Constant-speed clearing front in a coated duct

Atomic fluorine flowing through a coated duct is consumed by the film it etches, so the downstream wall receives less of it than the upstream wall. We derive the time at which each point of the wall becomes clean. The duration of the clean, the fraction of the fluorine used and the endpoint signal at the outlet then follow.

1. Premises and notation

The duct has length L, constant cross-sectional area a and coated perimeter p. The coordinate x runs downstream from the inlet, and the time t is counted from the start of the fluorine supply. The number density of F atoms in the gas is c(x,t), and the film thickness is h(x,t).

P1. Plug flow. The gas moves at a constant speed u that the reaction does not change. The density c is uniform over each cross-section, and there is no diffusion along the duct.

P2. Constant supply. The inlet density is c(0,t) = c₀ for t ≥ 0.

P3. Uniform, thin film. At t = 0 the whole wall carries a film of thickness h₀ with N atoms per unit volume. Its removal is taken to leave a and p unchanged.

P4. First-order etching. A coated wall consumes kc fluorine atoms per unit area and time, where the constant k has the dimension of a speed. Removing one atom of the solid takes ν fluorine atoms and releases one volatile molecule, which neither reacts further nor redeposits. By this convention k counts F atoms consumed, and the flux of solid atoms removed is kc/ν. For silicon we assume the reaction Si + 4F → SiF₄, so the assumed value is ν = 4.

P5. No other loss. Fluorine is lost neither on the clean wall nor in the gas.

P6. Quasi-steady gas. The change with time of the amount of fluorine stored in the gas is left out of the fluorine balance. Section 7 restores this term and derives its effect.

2. Balances for the gas and the film

Consider a slice of the duct between x and x + dx. Fluorine enters it at the rate u a c(x,t) and leaves it at the rate u a c(x + dx,t). If the slice is coated, its wall area p dx consumes fluorine at the rate k c p dx. By P5 and P6 the inflow equals the outflow plus this consumption, so

u a ∂c/∂x = −k p c   where h > 0.   (1)

A film of thickness h needs νNh fluorine atoms per unit area for its removal. By P4 this amount falls at the rate kc:

ν N ∂h/∂t = −k c   where h > 0.   (2)

On the clean wall ∂c/∂x = 0 by P5, and ∂h/∂t = 0 because no film is left. Eliminating kc between (1) and (2) gives

u a ∂c/∂x = p ν N ∂h/∂t.   (3)

Both sides of (3) vanish on the clean wall, so (3) holds along the whole duct, wherever the edge of the film lies.

The balances contain one time scale and one length scale:

t₀ = ν N h₀/(k c₀),   λ = u a/(k p).   (4)

At the inlet c = c₀, and (2) thins the film there at the constant rate h₀/t₀. Thus t₀ is the time needed to clear the inlet. Equation (1) reads ∂c/∂x = −c/λ, so λ is the distance over which a coated wall lowers the fluorine density by the factor e.

3. One equation for the fluorine dose

The position of the film edge is not known in advance. We avoid having to guess it by working with the fluorine dose that each point has received, divided by the dose that clears it:

θ(x,t) = [k/(ν N h₀)] ∫₀ᵗ c(x,t′) dt′.   (5)

Since c is not negative, θ does not decrease with time. While film remains, integrating (2) from 0 to t gives h = h₀(1 − θ). The film is gone when θ reaches 1, and h stays zero as θ grows further. Both cases are contained in

h = h₀ [1 − min(θ, 1)].   (6)

Differentiating (5) with respect to time and using (4) recovers the density from the dose:

c = c₀ t₀ ∂θ/∂t.   (7)

Now integrate (3) over time from 0 to t at fixed x. By (5), the left side becomes (u a ν N h₀/k) ∂θ/∂x. The right side becomes p ν N (h − h₀), which by (6) equals −p ν N h₀ min(θ, 1). Dividing both sides by u a ν N h₀/k gives

∂θ/∂x = −min(θ, 1)/λ,   θ(0,t) = t/t₀.   (8)

The inlet value follows from putting c = c₀ in (5).

At each fixed time, (8) is an ordinary differential equation in x, and the time enters through the inlet value. Its right side is continuous in θ with a slope bounded in magnitude by 1/λ. The Picard–Lindelöf theorem therefore makes the solution unique. The dose falls linearly with x where θ > 1, and exponentially where θ < 1.

4. Solution in two stages

First stage, t ≤ t₀. The inlet value of θ is at most 1, and θ falls with x. Equation (8) is then ∂θ/∂x = −θ/λ along the whole duct, with the solution θ = (t/t₀) exp(−x/λ). Equations (7) and (6) give

c = c₀ exp(−x/λ),   h = h₀ [1 − (t/t₀) exp(−x/λ)].   (9)

The fluorine profile stands still while the film thins, fastest at the inlet. No point is clean before t₀.

Second stage, t > t₀. The inlet value now exceeds 1. Near the inlet, (8) is ∂θ/∂x = −1/λ, so

θ = t/t₀ − x/λ.

This solution holds up to the point where θ has fallen to 1. That point is the edge of the film, the clearing front, and it lies at

x_f(t) = λ (t/t₀ − 1).   (10)

Upstream of the front, (6) and (7) give h = 0 and c = c₀: the fluorine crosses the clean section undiminished.

Downstream of the front, (8) is again ∂θ/∂x = −θ/λ, now starting from θ = 1 at x = x_f. Hence θ = exp[−(x − x_f)/λ]. By (10) the exponent grows with time at the rate 1/t₀, so ∂θ/∂t = θ/t₀, and (7) gives c = c₀θ. For x ≥ x_f we therefore have

c = c₀ exp[−(x − x_f)/λ],   h = h₀ {1 − exp[−(x − x_f)/λ]}.   (11)

Both profiles depend on position and time through x − x_f, so they move down the duct without changing shape. At t = t₀, where x_f = 0, they coincide with (9). The first stage thus carves the very taper that the second stage carries along, and the front moves at its full speed from the moment it appears.

The plot below shows the film thickness from (9) and (11) at five times, in the scaled variables h/h₀ and x/λ, which leave no free parameter. At t₀/2 the film still covers the whole wall, and at t₀ it has just vanished at the inlet. From then on the same taper moves downstream by one length λ in each interval t₀, leaving clean wall behind it.

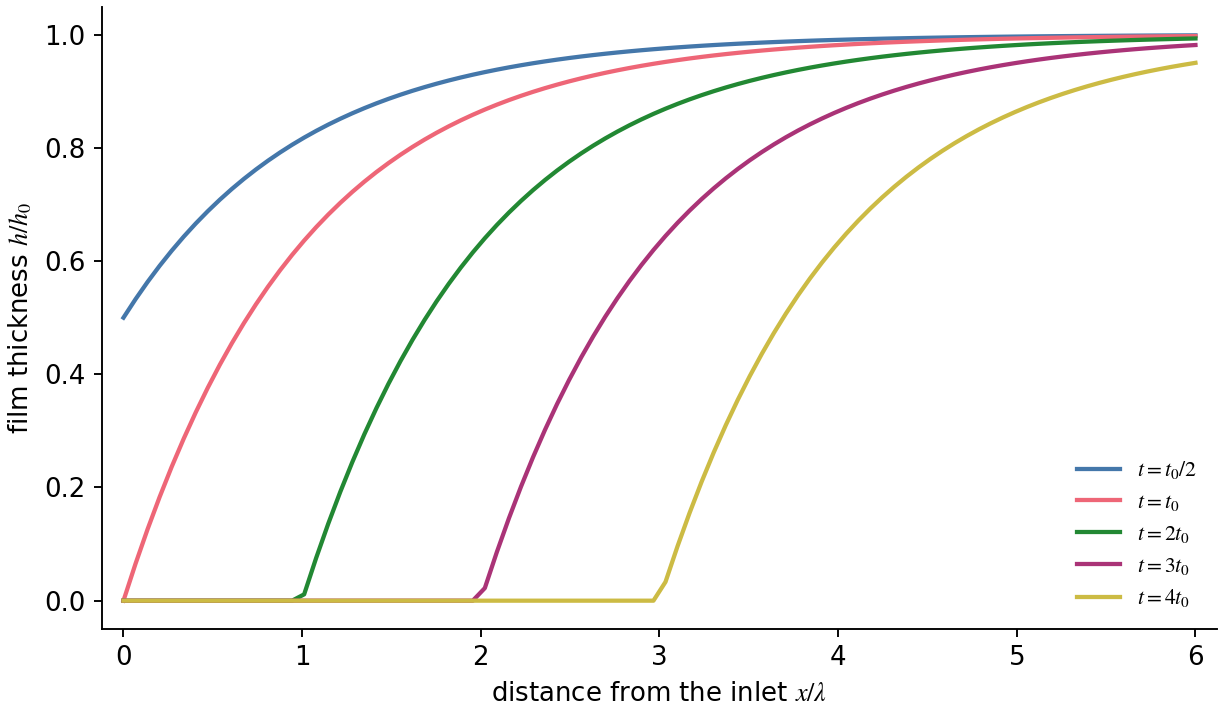

5. The clearing time and the front speed

A point x becomes clean when the front reaches it. Setting x_f = x in (10) and solving for the time gives the main result, valid under P1 to P6 for 0 ≤ x ≤ L:

t_c(x) = t₀ (1 + x/λ) = [ν N h₀/(k c₀)] (1 + x/λ),   λ = u a/(k p).   (12)

The clearing time is linear in x. After the delay t₀ the front advances at the constant speed

v = λ/t₀ = u a c₀/(ν N h₀ p).   (13)

The rate constant k has cancelled. The numerator Q = u a c₀ is the number of F atoms supplied per unit time, and the denominator is the number needed to strip a unit length of duct. A larger k shortens the delay t₀ and the taper length λ in the same proportion and leaves v unchanged.

The clean ends when the outlet clears. Define the Damköhler number Da = L/λ = k p L/(u a). Equation (12) at x = L gives

t_end = t₀ (1 + Da) = t₀ + t_s,   t_s = L/v = ν N h₀ p L/Q.   (14)

The duration is the sum of a reaction time t₀ and a supply time t_s, which is the time needed to deliver as much fluorine as the whole film consumes. Their ratio t_s/t₀ is Da.

Doubling k saves t₀/2. Doubling u at fixed c₀ saves t_s/2, which is the greater saving when Da > 1. Doubling c₀ at fixed u halves both terms. Diluting the gas so that u rises at fixed Q lowers c₀, which lengthens t₀ and leaves t_s unchanged.

By the end of the clean, Q t_end fluorine atoms have been supplied and Q t_s have been consumed. The fraction used is

η = t_s/t_end = Da/(1 + Da).   (15)

6. The endpoint signal

Let S(t) be the number of product molecules leaving the duct per unit time. Each one accounts for ν fluorine atoms lost between inlet and outlet, so S = (u a/ν)[c₀ − c(L,t)]. The outlet density follows from (9) in the first stage and from (11) in the second. Equations (10) and (14) give (L − x_f)/λ = (t_end − t)/t₀, and so

S = (Q/ν) [1 − exp(−Da)]   for 0 < t ≤ t₀,

S = (Q/ν) {1 − exp[−(t_end − t)/t₀]}   for t₀ ≤ t ≤ t_end,   (16)

and S = 0 afterwards. The signal holds a plateau until the inlet clears. It then falls with increasing steepness and reaches zero at t_end.

The area under the signal checks the solution. The plateau contributes (Q/ν) t₀ [1 − exp(−Da)], and the falling part contributes (Q/ν) {t_s − t₀ [1 − exp(−Da)]}. Their sum is Q t_s/ν = N h₀ p L, the number of atoms in the original film.

Suppose that an endpoint detector trips when S has fallen to a fraction f of its plateau, with 0 < f < 1. Equating the second line of (16) to f times the first and solving for Δt = t_end − t gives the etch time still required:

Δt = −t₀ ln{1 − f [1 − exp(−Da)]}.   (17)

At the trip a length vΔt of the duct is still coated. By (11) the remaining film is thickest at the outlet, where it measures

h_res = h₀ [1 − exp(−Δt/t₀)] = f h₀ [1 − exp(−Da)].   (18)

7. Restoring the fluorine stored in the gas

Drop P6, and let the duct contain no fluorine at t = 0. A slice stores a c dx fluorine atoms, so (3) becomes

a ∂c/∂t + u a ∂c/∂x = p ν N ∂h/∂t.   (19)

Introduce τ = t − x/u, the time since the first fluorine reached the point x. A derivative with respect to x at fixed τ equals ∂/∂x + (1/u) ∂/∂t in the old variables, and a derivative with respect to τ at fixed x equals ∂/∂t. In the variables x and τ, equation (19) therefore takes the form (3), and (2) keeps its form.

The film at x is intact at τ = 0, and at the inlet τ = t, so the initial and inlet conditions are also the same as before. The solution of Section 4 carries over with τ in place of t, and the clearing time becomes

t_c(x) = t₀ (1 + x/λ) + x/u.   (20)

The quasi-steady premise thus omits the transit time x/u. Since (12) can be written t₀ + x/v, the omitted time divided by the time (12) is less than v/u = a c₀/(ν N h₀ p). This ratio compares the fluorine held in a unit length of gas at inlet density with the fluorine needed to clean that length.

8. Illustration: amorphous silicon in the exhaust slot of a panel reactor

Take a model exhaust slot with a gap g = 8 mm, a width W = 1 m and a length L = 40 cm in the flow direction. All four walls carry h₀ = 300 nm of amorphous silicon. The gas flows at u = 5 m/s, at a pressure P = 400 Pa and a temperature T = 400 K, and the mole fraction of F atoms at the inlet is y = 0.05.

For the film we assume an atom density N = 5 × 10²⁸ m⁻³ and a rate constant k = 0.2 m/s, together with the assumed ν = 4. The numbers below belong to this model under P1 to P6.

The section is a = gW = 80 cm² and the perimeter is p = 2(g + W) = 2.02 m. The ideal gas law, with the Boltzmann constant k_B, gives c₀ = yP/(k_B T) = 3.62 × 10²¹ m⁻³. The fluorine supply is then Q = 1.45 × 10²⁰ atoms per second.

Equations (4) and (13) give t₀ = 82.8 s, λ = 9.92 cm and v = 1.20 mm/s, so Da = 4.03. The table lists the film left when the inlet clears, from (9), and the clearing time, from (12).

x (cm) | film left at t₀ (nm) | clearing time (s)
0 | 0 | 82.8
10 | 191 | 166
20 | 260 | 250
30 | 285 | 333
40 | 295 | 417

Each quarter of the slot takes the same 83.5 s to clear. The clean lasts t_end = 417 s, of which the supply time is t_s = 334 s, and it uses 80.1 % of the fluorine delivered. Restoring gas storage by (20) adds 0.080 s, a fraction of t_end below the bound v/u = 2.4 × 10⁻⁴.

Doubling k would shorten the clean to 375 s. Doubling u at the same c₀ would shorten it to 250 s, the greater saving, as Da > 1 requires.

On the plateau, 3.56 × 10¹⁹ SiF₄ molecules leave the slot per second, and 1.77 % of the fluorine passes through unreacted. A detector set at f = 0.1 trips at 408 s. At that moment the last 10.3 mm of the slot is still coated, with 29.5 nm of silicon at the outlet, and by (17) the clean must run for a further 8.56 s.